Student: A phase with the higher bulk free energy ought to lose. How can the high-permittivity phase of a capacitor oxide win in a thin film, and why should it stop winning at a definite thickness?

Lecturer: Its bulk penalty grows with the thickness, and its gain at the two faces of the film does not. Take two phases, H for high-k and L for low-k, in a film of thickness h between two electrodes. The film consists of identical columnar grains of diameter d that run from face to face. Temperature, composition and grain pattern are fixed, both phases fill the same volume, and there is no strain or field energy. Each phase has a constant free energy per volume, each interface has a constant free energy per area, and the lines where interfaces meet have none. "Stable" means lowest in total free energy. We need three differences:

Δg = g_H − g_L, per volume of bulk,
ΔΓ = Γ_L − Γ_H, per film area, with Γ summed over both faces,
Δγ = γ_LL − γ_HH, per area of boundary between two grains of the same phase.

The order is reversed in the last two, so a positive Δg works against H, while positive ΔΓ and Δγ work for it. We take ΔΓ > 0. The statement to be examined is that the all-H film is stable when

ΔΓ/h + 2Δγ/d > Δg.   (1)

Student: I already doubt the 2. A cylinder has 4/d of side area per volume, and cylinders do not fill a film.

Lecturer: Use squares or regular hexagons, which do, and let d be the diameter of the inscribed circle. Cut the polygon into triangles of height d/2 that meet at its centre. A perimeter P then encloses the area Pd/4, so the side area per volume is again 4/d. Each boundary is shared by two grains, which leaves 2/d. Define the net excess per volume

δ = Δg − 2Δγ/d.   (2)

Let f be the free energy per film area, measured from the all-L film. The all-H film has

f = Δg h − (2h/d)Δγ − ΔΓ = δh − ΔΓ,   (3)

and f < 0, divided by h, is (1).

Student: That compares two films and ignores all the others. Neighbouring grains could choose different phases. Or a grain could keep H at the electrodes, collect ΔΓ, and turn to L inside.

Lecturer: Take the neighbours first. Write n = 1 for H and n = 0 for L. Give a boundary between unlike phases the energy (γ_LL + γ_HH)/2 + J, and assume J ≥ 0. Where phases n and n′ face each other across a grain boundary, its energy per area is

γ(n, n′) = γ_LL − Δγ(n + n′)/2 + J(n − n′)²,   (4)

as you can check on the four cases. The middle term splits between the two grains and supplies the −2Δγ/d in (2). The free energy of the film is therefore a sum of single-grain terms plus J terms, none of which is negative. Putting every grain in the same best single-grain state minimises the first part and makes the second zero. It is enough to solve one grain.

Student: That leaves my second objection, and a grain with one phase variable cannot answer it.

Lecturer: Three sites are the fewest that give a grain two faces and an interior touching neither. Slice it into a lower skin of thickness t, a core of thickness h − 2t and an upper skin of thickness t, with h > 2t and phase variables n₁, n₂, n₃. Let each face contribute ΔΓ/2. A flat wall between H and L inside the grain costs σ > 0 per area. Then

f = δ[t n₁ + (h − 2t)n₂ + t n₃] − (ΔΓ/2)(n₁ + n₃) + σ[(n₁ − n₂)² + (n₂ − n₃)²].   (5)

With the abbreviation

σ* = ΔΓ/2 − δt,   (6)

the eight states, read from bottom to top, have these free energies:

LLL: f = 0
HHH: f = δh − ΔΓ
HLH: f = 2(σ − σ*)
HLL and LLH: f = σ − σ*
HHL and LHH: f = σ − σ* + δ(h − 2t)
LHL: f = 2σ + δ(h − 2t)

Student: Six of the eight are mixed. Why should none of them come out lowest?

Lecturer: If δ ≤ 0, HHH minimises each of the three terms of (5) at once. It is then stable at every thickness, and (1) holds at every thickness too.

If δ > 0, eliminate in turn. LHL lies above LLL. HHL lies above HLL by δ(h − 2t). HLL lies midway between LLL and HLH, so it cannot be below both. The mirror images go the same way, and the lowest free energy is

f_min = min[0, δh − ΔΓ, 2(σ − σ*)].   (7)

For σ > σ* the third entry is positive and drops out. The grain is HHH when (1) holds and LLL when the inequality is reversed. The critical thickness is

h_c = ΔΓ/δ = ΔΓ/(Δg − 2Δγ/d),   (8)

which lies in the model's range h > 2t when σ* > 0. Neither t nor σ appears in it: for σ > σ* the three-site model reproduces (1) exactly.

Student: And for σ < σ* my state wins.

Lecturer: It does in a thick enough film. HLH then lies below LLL at every thickness, so it is the state that HHH has to beat. Setting δh − ΔΓ = 2(σ − σ*) gives the thickness at which the core switches,

h_s = 2t + 2σ/δ,   with   h_c − h_s = 2(σ* − σ)/δ > 0.   (9)

Between h_s and h_c, inequality (1) is satisfied and yet the core is low-k. The faces stay H on both sides of this transition, so ΔΓ cancels from h_s. What holds the core in the H phase below h_s is the cost of the two walls it would have to create.

Student: Three slices and two equal faces make a very special film. How much of this survives without them?

Lecturer: Let the faces contribute ΔΓ₁ ≥ 0 and ΔΓ₂ ≥ 0, with sum ΔΓ, and let each grain be any stack of flat H and L layers. Equation (4) applies at each height, so one grain still suffices. For δ ≤ 0 the all-H grain again minimises every term.

For δ > 0, take any mixed stack. Going inward from a face covered by H, you meet a wall on reaching the first L layer. If both faces are covered by H, these are two different walls. Suppose that

σ ≥ max(ΔΓ₁, ΔΓ₂).   (10)

Then the walls cost at least what the faces gain, and the H layers add δ times their total thickness, which is positive. Every mixed stack lies above the all-L grain, and the contest is between the two uniform films of (3).

So under our premises, with J ≥ 0 and (10), inequality (1) is necessary and sufficient for the all-H film to lie below all the other states. Without (10) it remains necessary, because the all-H film still has to beat the all-L film. The three-site threshold agrees with this: as t → 0, σ* tends to ΔΓ/2, which is the bound (10) for equal faces.

Student: If I drop the grain boundaries I get the simpler ΔΓ/Δg. How wide must the grains be for that?

Lecturer: For Δg > 0, define h_∞ = ΔΓ/Δg and d* = 2Δγ/Δg. Then (8) reads

h_c = h_∞/(1 − d*/d),   (11)

and h_c tends to h_∞ as d → ∞. For Δγ > 0 and d > d*, the wide-grain value falls short of h_c by the fraction d*/d. For d ≤ d* we have δ ≤ 0, and there is no critical thickness. For Δγ < 0 the boundaries work against H, and h_c lies below h_∞.

Student: Now give me numbers. Suppose the oxide is Si-doped HfO₂, and suppose the silicon reduces the bulk difference.

Lecturer: We represent that case by a model doped oxide. Its parameters are all assumed, so the results belong to the model and not to HfO₂. Let x be the fraction of cation sites holding the dopant, uniform and the same in both phases, and assume

Δg = Δg₀(1 − x/x₀),   0 ≤ x < x₀,   (12)

with Δg₀ = 200 J/cm³ and x₀ = 8 %. Assume further, independent of x, ΔΓ = 0.6 J/m² shared equally between the faces, Δγ = 0.2 J/m², d = 20 nm and t = 0.5 nm. For the wall we assume two alternatives: a costly one, σ = 0.4 J/m², which satisfies (10), and a cheap one, σ = 0.1 J/m².

At x = 4 %, we get Δg = 100 J/cm³, δ = 80 J/cm³ and σ* = 0.260 J/m², which lies between the two wall energies. Here are the levels f in J/m² for three cases.

Case A: h = 5 nm, costly wall.
Case B: h = 10 nm, costly wall.
Case C: h = 5 nm, cheap wall.

State | A | B | C
LLL | 0 | 0 | 0
HHH | -0.20 | 0.20 | -0.20
HLH | 0.28 | 0.28 | -0.32
HLL, LLH | 0.14 | 0.14 | -0.16
HHL, LHH | 0.46 | 0.86 | 0.16
LHL | 1.12 | 1.52 | 0.52

Equation (8) gives h_c = 7.50 nm. Case A is thinner than that, and HHH is lowest. Case B is thicker, and LLL is lowest. Case C satisfies (1) just as A does, but it lies above h_s = 3.50 nm, and HLH is lowest.

Student: The grains are wider than either film is thick. Surely I can use h_∞ here.

Lecturer: By (11) the comparison is between d and d*, and h does not enter it. Here d* = 4 nm, so h_∞ falls short by 20 %. Doping lowers Δg and raises d*, so the shortfall grows with x. With the costly wall:

x (%) | Δg (J/cm³) | h_∞ (nm) | h_c (nm)
0 | 200 | 3 | 3.33
2 | 150 | 4 | 4.62
4 | 100 | 6 | 7.50
6 | 50 | 12 | 20

Inserting (12) into (8) gives the whole curve:

1/h_c = Δg₀(x* − x)/(x₀ΔΓ),   with   x* = x₀[1 − 2Δγ/(dΔg₀)].   (13)

Thus 1/h_c falls linearly with x and vanishes at x* = 7.20 %. Between x* and x₀ the bulk still prefers L, but the grain boundaries make H stable at every thickness.

By (13), h_c grows without bound as x approaches x*, and the plot follows this rise on a logarithmic thickness axis, with d = 20 nm, t = 0.5 nm, ΔΓ = 0.6 J/m² and Δγ = 0.2 J/m² held fixed. With the costly wall, σ = 0.4 J/m², the film is HHH below the curve h_c and LLL above it, and the wide-grain value h_∞ falls further short of h_c as x grows. With the cheap wall, σ = 0.1 J/m², HHH gives way to HLH already at the curve h_s, which lies below h_c at every x shown.

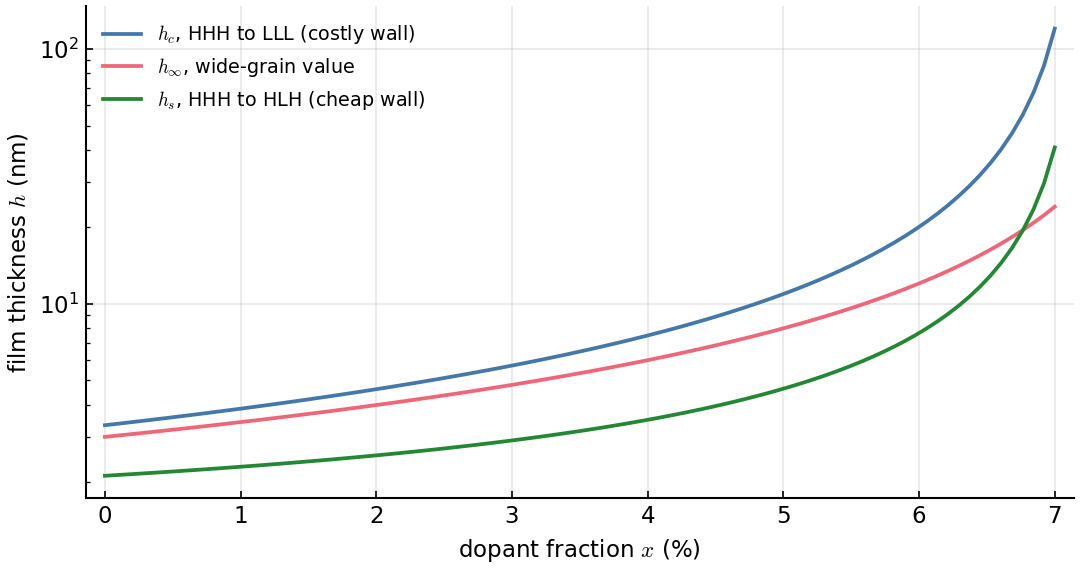

Student: Thinning the film raises the capacitance and stabilises H as well. What does the dopant add?

Lecturer: It makes H stable at a prescribed thickness. With the costly wall, which satisfies (10), the all-H film is stable when (1) holds. Solving (1) for x gives

x > x* − x₀ΔΓ/(Δg₀h),   (14)

and for h = 10 nm the threshold is 4.80 %.

To turn that into a capacitance, take ideal electrodes and assumed relative permittivities ε_H = 40 and ε_L = 20, and give the interfaces no dielectric response of their own. The displacement field is the same in each slice and the voltages add, so the small-signal capacitance per area is

C = ε₀/Σᵢ(hᵢ/εᵢ),   (15)

where ε₀ is the vacuum permittivity and slice i has thickness hᵢ and relative permittivity εᵢ. With the costly wall, doping the 10 nm film past its threshold raises C from 17.7 to 35.4 fF/µm², by the factor ε_H/ε_L.

Student: And cases A and C, which (1) cannot tell apart, must then give different capacitors.

Lecturer: They do. Case A is all H and has C = ε₀ε_H/h = 70.8 fF/µm². Case C has the same h, d, Δg, ΔΓ and Δγ, but its wall energy is below σ* and its core is low-k. It has C = ε₀/[2t/ε_H + (h − 2t)/ε_L] = 39.4 fF/µm², which is 56 % of the all-H value.